# Comments on the steady gain for a drifting thickness offset

## The statement and its symbols

**1. What is observed, and when.** A soft sensor predicts the film thickness of run $k$ in a PECVD chamber from signals recorded during that run. Let $y_k$ be the measured thickness minus this raw prediction. The model for $y_k$ is

$$y_k=b_k+v_k,\qquad b_{k+1}=b_k+w_k .$$

The offset $b_k$ carries over from run to run and stands for the effect of the coating on the chamber walls. The term $v_k$ collects what does not carry over, such as the error of the thickness measurement. Both $w_k$ and $v_k$ have mean zero, with constant variances $Q>0$ and $R>0$. They are uncorrelated with each other and from run to run.

**2. Which variance is called "predicted".** Let $m_k$ be the estimate of $b_k$ made before $y_k$ is known. Its error is $e_k=b_k-m_k$, and $P_k$ is the mean of $e_k^2$. So $P_k$ belongs to the moment after the walls have taken their latest step and before the new film has been measured. With this timing the steady values are

$$P=\frac{Q+\sqrt{Q^2+4QR}}{2},\qquad K=\frac{P}{P+R},$$

and $K/\sqrt{Q/R}\to1$ as $Q/R\to0$. The weight $K$ multiplies the surprise $y_k-m_k$ in the update

$$m_{k+1}=m_k+K\,(y_k-m_k).$$

**3. A model chamber.** Take an assumed standard deviation of 0.5 nm for the step of the offset per run, and an assumed standard deviation of 2 nm for $v_k$. Then $Q=$ 0.250 nm² and $R=$ 4 nm². The formulas give $P=$ 1.13 nm² and $K=$ 0.221. The steady standard deviation of the prediction error $e_k$ is 1.06 nm. These numbers belong to the model chamber, and the later comments use the same one.

## First derivation: follow the error variance

**4. From the update to the error.** Allow a different weight $G_k$ at each run, fixed before the data are seen:

$$m_{k+1}=m_k+G_k(y_k-m_k).$$

The value computed after run $k$ serves directly as the prediction for run $k+1$, because the step $w_k$ has mean zero. Since $y_k-m_k=e_k+v_k$, subtraction from $b_{k+1}=b_k+w_k$ gives

$$e_{k+1}=(1-G_k)\,e_k-G_kv_k+w_k .$$

**5. Why the cross terms vanish.** Let the initial error $e_1$ have mean zero and finite variance, and let it be uncorrelated with all $w$ and $v$. Repeated use of the error equation builds $e_k$ from $e_1$ and from noises with index below $k$. Hence $e_k$ is uncorrelated with $v_k$ and $w_k$. Squaring and averaging leaves three terms:

$$P_{k+1}=(1-G_k)^2P_k+G_k^2R+Q .$$

A large weight passes on measurement noise through $G_k^2R$. A small weight keeps old error through $(1-G_k)^2P_k$.

**6. The best weight without a derivative.** Completing the square in $G$ gives

$$(1-G)^2P_k+G^2R=\frac{P_kR}{P_k+R}+(P_k+R)\left(G-\frac{P_k}{P_k+R}\right)^2 .$$

To check it, compare powers of $G$. The coefficient of $G^2$ is $P_k+R$ on both sides, and that of $G$ is $-2P_k$. The constant on the right is $(P_kR+P_k^2)/(P_k+R)=P_k$, as on the left. The last square vanishes at one value of $G$, so the minimum is unique:

$$G_k=K_k=\frac{P_k}{P_k+R},\qquad P_{k+1}=f(P_k),\qquad f(P)=\frac{PR}{P+R}+Q .$$

**7. Is the best step also best for later runs?** A choice that is best for the next run could in principle spoil a later one. Here it does not. For any fixed $G$ the right side of the variance equation in comment 5 does not decrease when $P_k$ increases. A smaller variance now therefore permits a variance at least as small at the next run, whatever weight follows. By induction from $P_1$, the weights $K_k$ minimise every later $P_k$ at once.

**8. The quadratic and its root.** A steady value satisfies $P=f(P)$. Multiplication by $P+R$ gives

$$P^2+PR=PR+QP+QR\quad\Longrightarrow\quad P^2-QP-QR=0 .$$

The product of the two roots is $-QR<0$, so one root is positive and the other negative. A variance cannot be negative, which selects

$$P=\frac{Q+\sqrt{Q^2+4QR}}{2}.$$

**9. Does the variance get there?** A fixed point need not attract. Subtracting $P=f(P)$ from $P_{k+1}=f(P_k)$ gives

$$P_{k+1}-P=\frac{R}{P_k+R}\cdot\frac{R}{P+R}\,(P_k-P).$$

The first fraction is at most 1, since $P_k\ge0$. The second equals $1-K$, which lies between 0 and 1. Therefore

$$|P_{k+1}-P|\le(1-K)\,|P_k-P| ,$$

and $P_k\to P$ from every finite starting variance. By continuity $K_k\to P/(P+R)=K$. This completes the first derivation.

## Second derivation: weigh the whole record at once

**10. Start again without a recursion.** Estimate $b_{k+1}$ by a weighted sum of the latest $n+1$ observations,

$$m=\sum_{j=0}^{n}h_j\,y_{k-j}.$$

No gain, no earlier estimate and no variance equation enters. The level of the offset at the start of the record is left unspecified. If a constant $c$ is added to every offset, $m$ rises by $c\sum_jh_j$ while its target rises by $c$. The error is free of $c$ precisely when $\sum_jh_j=1$, and this condition is imposed.

**11. Tail sums separate the noises.** Define $S_i=\sum_{j=i}^{n}h_j$ for $i\le n$, and $S_i=0$ for $i>n$. Then $S_0=1$ and $h_j=S_j-S_{j+1}$. The offset at run $k-j$ differs from the target by the steps taken since:

$$b_{k+1}-b_{k-j}=\sum_{i=0}^{j}w_{k-i}.$$

The step $w_{k-i}$ thus enters through each observation with $j\ge i$, and its total coefficient is $S_i$. The error becomes

$$b_{k+1}-m=\sum_{i\ge0}S_iw_{k-i}-\sum_{i\ge0}(S_i-S_{i+1})v_{k-i}.$$

All noises in it are uncorrelated, so its variance is

$$J[S]=Q\sum_{i\ge0}S_i^2+R\sum_{i\ge0}(S_i-S_{i+1})^2 .$$

The first sum favours tail sums that fall quickly, which means a short memory. The second favours tail sums that fall slowly, which means averaging over many runs.

**12. The candidate sequence.** Setting the derivative of $J$ with respect to $S_i$ to zero for $i\ge1$ gives

$$QS_i+R(2S_i-S_{i-1}-S_{i+1})=0 .$$

A power $\lambda^i$ solves this if

$$\lambda+\frac1\lambda=2+\frac QR .$$

The two roots have product 1 and a sum above 2. They are therefore real and positive, and one of them lies between 0 and 1. Let $\lambda$ be that root and put $T_i=\lambda^i$. Then $T_0=1$, as required.

**13. Proof that no record does better.** The sequence $T$ does not end, while a permitted $S$ does. Write $S_i=T_i+d_i$, so that $d_0=0$. Beyond $i=n$ one has $d_i=-\lambda^i$, so all sums below converge absolutely. Expansion gives

$$J[S]=J[T]+J[d]+2C,$$

$$C=Q\sum_{i\ge0}T_id_i+R\sum_{i\ge0}(T_i-T_{i+1})(d_i-d_{i+1}).$$

Collect the terms of the second sum that multiply the same $d_i$:

$$\sum_{i\ge0}(T_i-T_{i+1})(d_i-d_{i+1})=(T_0-T_1)d_0+\sum_{i\ge1}(2T_i-T_{i-1}-T_{i+1})\,d_i .$$

With $d_0=0$, the factor of each remaining $d_i$ in $C$ is the left side of the condition in comment 12, taken at $T$. It is zero, so $C=0$. Since $J[d]$ is a sum of squares with positive coefficients, $J[S]\ge J[T]$ for every record length and every set of weights with sum one.

**14. The value of the bound.** The same collection of terms works with $d$ replaced by $T$. The terms with $i\ge1$ again cancel, while $i=0$ now contributes:

$$J[T]=Q+R(1-\lambda).$$

**15. The bound is approached.** Follow the candidate up to $i=n$ and then stop: $S_i=\lambda^i$ for $i\le n$ and zero afterwards. Here $d_i=0$ for $i\le n$, and the excess over the bound is

$$J[d]=\lambda^{2n+2}\left[R+\frac{Q+R(1-\lambda)^2}{1-\lambda^2}\right].$$

The equation for $\lambda$ can be written $Q=R(1-\lambda)^2/\lambda$. The fraction then reduces to $R(1-\lambda)/\lambda$, the bracket to $R/\lambda$, and

$$J[d]=R\,\lambda^{2n+1}.$$

This tends to zero as the record grows. So $J[T]$ is the limiting minimum of the prediction variance, and it is the steady $P$.

**16. Back to gain and variance.** Put $K=1-\lambda$. The limiting weights are $h_j=T_j-T_{j+1}=K(1-K)^j$. Shifting the record by one run multiplies the old weights by $1-K$ and gives the new observation the weight $K$. This is the update $m_{k+1}=(1-K)m_k+Ky_k$. The equation for $\lambda$ becomes

$$\frac{K^2}{1-K}=\frac QR\quad\Longrightarrow\quad RK^2+QK-Q=0,$$

with the positive root

$$K=\frac{-Q+\sqrt{Q^2+4QR}}{2R}.$$

Inserted in $P=Q+RK$, it gives $P=(Q+\sqrt{Q^2+4QR})/2$. The quadratic also supplies the ratio form:

$$K(P+R)=KQ+RK^2+RK=KQ+(Q-QK)+RK=Q+RK=P .$$

Hence $K=P/(P+R)$, and the second derivation is complete.

## Comments on using the result

**17. How close is the square root?** Let $q=Q/R$. The closed form for $K$ gives

$$\frac{K}{\sqrt q}=\sqrt{1+\frac q4}-\frac{\sqrt q}{2}.$$

For $x>0$ one has $1<\sqrt{1+x^2}<1+x$. With $x=\sqrt q/2$ this yields

$$1-\frac{\sqrt q}{2}<\frac{K}{\sqrt q}<1 .$$

The square root thus overstates the gain, and the ratio tends to 1 as $q\to0$. In the model chamber $\sqrt q=$ 0.250, against $K=$ 0.221.

The ratio $q=Q/R$ is varied in the figure, which shows the exact gain $K$ and the approximation $\sqrt q$ on logarithmic axes; no other parameter enters, and the vertical line marks the model chamber at $q=$ 0.0625. The curves run together at small $q$ and separate as $q$ grows, where the square root passes 1 while $K$ stays below it.

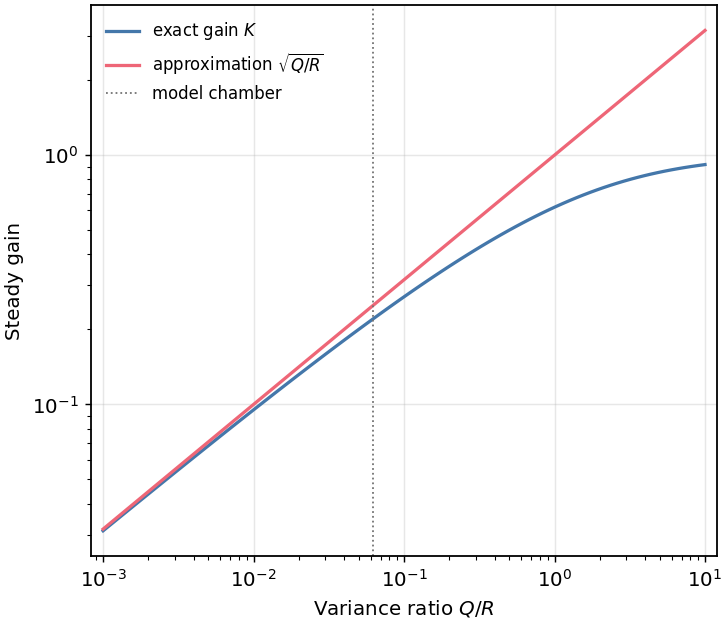

**18. What a wrong gain costs.** Hold the weight at a constant $G$ with $0<G<2$, so that $(1-G)^2<1$ and the variance settles at some $P_G$. Comments 5 and 6 give

$$P_G=(1-G)^2P_G+G^2R+Q,$$

$$P=(1-G)^2P+G^2R+Q-(P+R)(G-K)^2 .$$

Subtraction leads to

$$P_G-P=\frac{(P+R)(G-K)^2}{G(2-G)} .$$

The penalty is of second order in the gain error. Using $G=\sqrt q$ in the model chamber raises the predicted variance by 0.89 percent.

**19. Starting after a chamber clean.** Suppose that a clean makes the earlier offset useless. Take the first new observation as the estimate, then apply the constant gain $K$. After $N$ observations the weights are those of comment 15 with $n=N-1$. The predicted variance therefore exceeds $P$ by $R(1-K)^{2N-1}$. For $N=$ 10 the excess in the model chamber is 0.0350 nm².

**20. Before or after the measurement.** Once $y_k$ has been used, but before the next step of the walk, the variance is $P-Q$. By $P=Q+RK$ this equals $KR$, which is 0.883 nm² in the model chamber. Putting this smaller variance into $P/(P+R)$ would give too small a gain, because that ratio increases with $P$.

## What each route assumes

**21. Premises shared by both.** Both routes use the additive model of comment 1, constant positive $Q$ and $R$, zero means and vanishing correlations. Both judge an estimate by its mean square error. Neither uses the shape of the distributions. Both also take a measurement at every run.

**22. Premises of the first route.** It needs a starting estimate whose error has mean zero and a finite variance $P_1$, uncorrelated with later noise. It searches among updates that add a preset multiple of the latest surprise to the old estimate. In return it gives the best weight at every run of the transient, and it proves convergence from any finite $P_1$.

**23. Premises of the second route.** It needs no starting estimate and no variance for the starting offset. It searches among all linear combinations of the record whose weights sum to one. The recursive form is an outcome here, whereas the first route puts it in. The price is that the steady result appears as a limit of growing record length.

**24. If films are measured less often.** Let every $r$-th run be measured. Between measured runs the offset changes by a sum of $r$ uncorrelated steps, with variance $rQ$. Both derivations then hold with $Q$ replaced by $rQ$, and $P$ refers to the next measured run. Since $K^2/(1-K)$ increases with $K$ between 0 and 1, the gain rises with $r$. For $r=$ 5 the model chamber has $K=$ 0.424 and $P=$ 2.95 nm².

**25. If the walls push the offset one way.** Let the steps have a mean $\delta$ and variance $Q$ about that mean. Averaging the error equation at constant gain gives

$$\bar e_{k+1}=(1-K)\,\bar e_k+\delta ,$$

whose steady value is $\bar e=\delta/K$. The variance about this mean stays $P$, so the mean square error is $P+(\delta/K)^2$. An assumed trend of 0.1 nm per run leaves a lag of 0.453 nm in the model chamber. If $\delta$ is known, adding it to each prediction removes the lag and restores the premise of zero mean.

**26. Reading $Q$ and $R$ from the record.** The differences of successive observations are

$$y_{k+1}-y_k=w_k+v_{k+1}-v_k .$$

Their variance is $c_0=Q+2R$. Neighbouring differences share one $v$ with opposite signs, so their covariance is $c_1=-R$. Differences further apart share no noise and have covariance zero. Hence

$$R=-c_1,\qquad Q=c_0+2c_1 .$$

A nonzero covariance between differences two or more runs apart contradicts the premises of comment 21, and with them the basis of both derivations.